# Gel dose of an acid-catalysed crosslinking resist

## Premises

**Chains.** A negative resist consists of linear chains of repeat units of equal mass. A fraction $w_P$ of all units lies in chains of $P$ units, with $P$ bounded. The number- and weight-average lengths are

$$P_n=\Big(\sum_P \frac{w_P}{P}\Big)^{-1},\qquad P_w=\sum_P P\,w_P .$$

**Exposure.** An electron beam delivers a uniform dose $E$ (charge per area) and generates the acid concentration $H=bE$. We measure $H$ in units of a fixed reference concentration, so $H$ is dimensionless and $b$ is an area per charge.

**Bake.** The acid is a catalyst, and $H$ stays constant during a bake of duration $t$ at fixed temperature. Let $q$ be the fraction of units bearing a crosslink and $q_m\le 1$ its saturation value. The reaction has rate constant $k$, order $n>0$ in acid and first order in the remaining sites:

$$\frac{dq}{dt}=kH^n(q_m-q),\qquad q(0)=0 .$$

Integration gives

$$q=q_m\left[1-e^{-k(bE)^n t}\right].\tag{1}$$

Thus $q$ rises with dose and stays below $q_m$ at every finite dose.

**Random crosslinking.** Each unit bears one crosslink with probability $q$ and none otherwise, independently of the other units. A crosslink joins two units paired at random, so the partner lies in a chain of length $P$ with probability $w_P$. The system is infinite, and clusters are treated as trees, without closed loops.

**Development.** Finite clusters dissolve and infinite clusters remain. The gel fraction $g$ is the fraction of units in infinite clusters. The gel dose $E_g$ is the dose above which $g>0$.

## Smallest model: monomers and trimers

A path that enters a chain through one unit can leave through the other $P-1$. If all chains have $P\le2$, the path cannot branch. It continues with probability at most $q<1$ per step and therefore ends. Gelation needs chains of at least three units, and separating $P_w$ from $P_n$ needs two lengths.

Take trimers with weight fraction $w$ and monomers with weight fraction $1-w$:

$$P_w=1+2w,\qquad P_n=\frac{3}{3-2w}.$$

### Probability of a finite branch

Pick a unit and follow its crosslink, if any, away from its own chain. Let $v$ be the probability that this branch is finite. There are three cases:

- No crosslink, with probability $1-q$: the branch ends.
- A crosslink to a monomer, with probability $q(1-w)$: the branch ends.
- A crosslink to a trimer, with probability $x=qw$: two further units each start an independent branch.

Hence

$$v=1-x+xv^2,\tag{2}$$

with roots $v=1$ and $v=(1-x)/x$.

Counting the finite branches selects the root. A branch with $m$ trimers has $m$ branch points and $m+1$ ends, so its probability is $x^m(1-x)^{m+1}$. The number of such binary trees is the Catalan number $C_m=\binom{2m}{m}/(m+1)$, with generating function

$$\sum_{m\ge0}C_m z^m=\frac{1-\sqrt{1-4z}}{2z},\qquad 0<z\le\tfrac14 .$$

Put $z=x(1-x)$, so that $1-4z=(1-2x)^2$:

$$v=\sum_{m\ge0}C_m x^m(1-x)^{m+1}=\frac{1-|1-2x|}{2x}.\tag{3}$$

For $x\le\tfrac12$ this gives $v=1$. For $x>\tfrac12$ it gives $v=(1-x)/x<1$, and the missing probability belongs to infinite branches.

### Gel fraction and gel dose

A chain dissolves if the branches of all its units are finite. Therefore

$$g=1-(1-w)v-wv^3 .\tag{4}$$

Gel appears at $x=\tfrac12$, that is, at the crosslinked fraction

$$q_c=\frac{1}{2w}=\frac{1}{P_w-1}.\tag{5}$$

Set $q=q_c$ in (1) and solve for the dose:

$$E_g=\frac1b\left(\frac{\Lambda}{kt}\right)^{1/n},\qquad \Lambda=-\ln\left(1-\frac{1}{2wq_m}\right).\tag{6}$$

This requires $2wq_m>1$. Otherwise the reaction saturates without passing $q_c$, and no dose gives a gel.

Just above threshold, $dg/dv=-P_w$ and $dv/dq=-2/q_c$. Equation (1) gives $dq/d\ln E=n\Lambda(q_m-q_c)$ there. The gel curve thus starts with slope

$$\left.\frac{dg}{d\ln E}\right|_{E_g^+}=2P_w\,n\Lambda\,\frac{q_m-q_c}{q_c}.\tag{7}$$

### Numbers

Take order $n$ = 1.5 and bake time $t$ = 60 s. The assumed model parameters are $k$ = 1 s⁻¹, $b$ = 0.002 cm²/µC, $q_m$ = 0.9 and $w$ = 0.75. All values below belong to this model.

Then $P_w$ = 2.5, $q_c$ = 0.667 and $\Lambda$ = 1.35. Gelation needs the acid level $H$ = 0.0797, reached at $E_g$ = 39.8 µC/cm². The initial slope (7) is 3.54.

| $E/E_g$ | $E$ (µC/cm²) | $q$ | $v$ | $g$ |
|---|---|---|---|---|
| 1 | 39.8 | 0.667 | 1 | 0 |
| 5/4 | 49.8 | 0.764 | 0.746 | 0.502 |
| 3/2 | 59.8 | 0.825 | 0.617 | 0.670 |
| 2 | 79.7 | 0.880 | 0.515 | 0.769 |
| $\to\infty$ | $\to\infty$ | 0.900 | 0.481 | 0.796 |

This mixture has $P_n=2$, as does a resist of pure dimers. The mixture gels and the dimers do not, so $P_n$ does not determine the gel point.

## General length distribution

A crosslink into a chain of length $P$ opens $P-1$ further branches. Equations (2) and (4) become

$$v=F(v)\equiv1-q+q\sum_P w_Pv^{P-1},\qquad g=1-\sum_P w_Pv^P .$$

The probability that a branch ends within $j$ generations obeys $v_{j+1}=F(v_j)$ with $v_0=0$. Since $F$ is non-decreasing, this sequence converges to the smallest root in $[0,1]$.

$F$ is a polynomial with non-negative coefficients, and

$$F(0)>0,\qquad F(1)=1,\qquad F'(1)=q(P_w-1).$$

- If $F'(1)>1$, then $F(v)<v$ just below $v=1$. A root lies between 0 and 1, and $g>0$.
- If $F'(1)\le1$, then $F'(v)<1$ for $0\le v<1$. Hence $F(v)>v$ on that interval, the smallest root is 1, and $g=0$.

The threshold $q_c=1/(P_w-1)$ of the small model therefore holds for every distribution allowed by the premises. With (1),

$$\boxed{E_g=\frac1b\left[-\frac{1}{kt}\ln\left(1-\frac{1}{q_m(P_w-1)}\right)\right]^{1/n}}\tag{8}$$

and there is no gel if $q_m(P_w-1)\le1$. Putting $P_w=1+2w$ recovers (6).

## Long chains and comparison

For $P_w\gg1$ the threshold becomes $q_c\simeq1/P_w$. Using this value in (1) gives the long-chain form

$$E_g^{\mathrm{L}}=\frac1b\left[-\frac{1}{kt}\ln\left(1-\frac{1}{q_mP_w}\right)\right]^{1/n},\tag{9}$$

with no gel if $q_mP_w\le1$.

Replacing $P_w-1$ by $P_w$ counts the entry unit of each chain as a further exit. This lowers the threshold, so $E_g^{\mathrm L}<E_g$ whenever a gel forms.

The condition $q_mP_w\le1$ is sufficient for no gel at any chain length. In the window $1/q_m<P_w\le1+1/q_m$, however, (9) gives a finite dose although no gel forms. Pure dimers lie in this window for the assumed $q_m$: (9) assigns them 28.4 µC/cm².

To find the error of (9) at fixed $q_m$, write $a=1/[q_m(P_w-1)]$ and $a_0=1/(q_mP_w)$. Then $a/a_0=1+1/P_w+O(P_w^{-2})$ and $a-a_0=O(P_w^{-2})$. With $-\ln(1-a)=a(1+a/2+\dots)$,

$$\frac{E_g}{E_g^{\mathrm L}}=1+\frac{1}{nP_w}+O(P_w^{-2}).\tag{10}$$

The table compares the monomer–trimer mixture with three assumed larger values of $P_w$, at the same kinetic parameters.

| $P_w$ | $E_g$ (µC/cm²) | $E_g^{\mathrm L}$ (µC/cm²) | $E_g/E_g^{\mathrm L}-1$ (%) | $1/(nP_w)$ (%) |
|---|---|---|---|---|
| 2.5 | 39.8 | 22.9 | 74.1 | 26.7 |
| 10 | 8.45 | 7.84 | 7.77 | 6.67 |
| 100 | 1.64 | 1.63 | 0.676 | 0.667 |
| 1000 | 0.350 | 0.350 | 0.0668 | 0.0667 |

For $q_mP_w\gg1$, expanding the logarithm gives

$$E_g\simeq\frac1b\,(q_mP_w\,kt)^{-1/n}.\tag{11}$$

By (8), doubling the bake time multiplies the gel dose by $2^{-1/n}$, which is 0.630 for $n$ = 1.5. By (11), doubling $P_w$ gives the same factor in the long-chain limit.

The gel doses (8), (9) and (11) merge for long chains into one line of slope $-1/n$ when plotted against $P_w$ on logarithmic axes, here for $n$ = 1.5, $q_m$ = 0.9, $kt$ = 60 and $b$ = 0.002 cm²/µC. For short chains both approximations fall well below the full result (8). It diverges as $P_w$ decreases to $1+1/q_m$ = 2.11, where (9) and (11) are still finite.

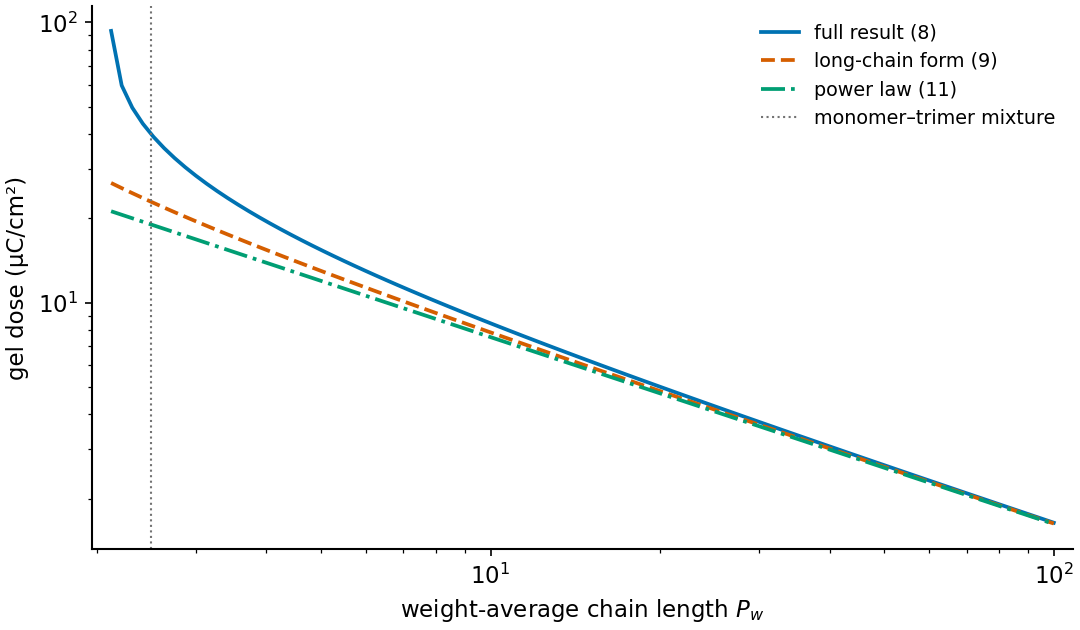

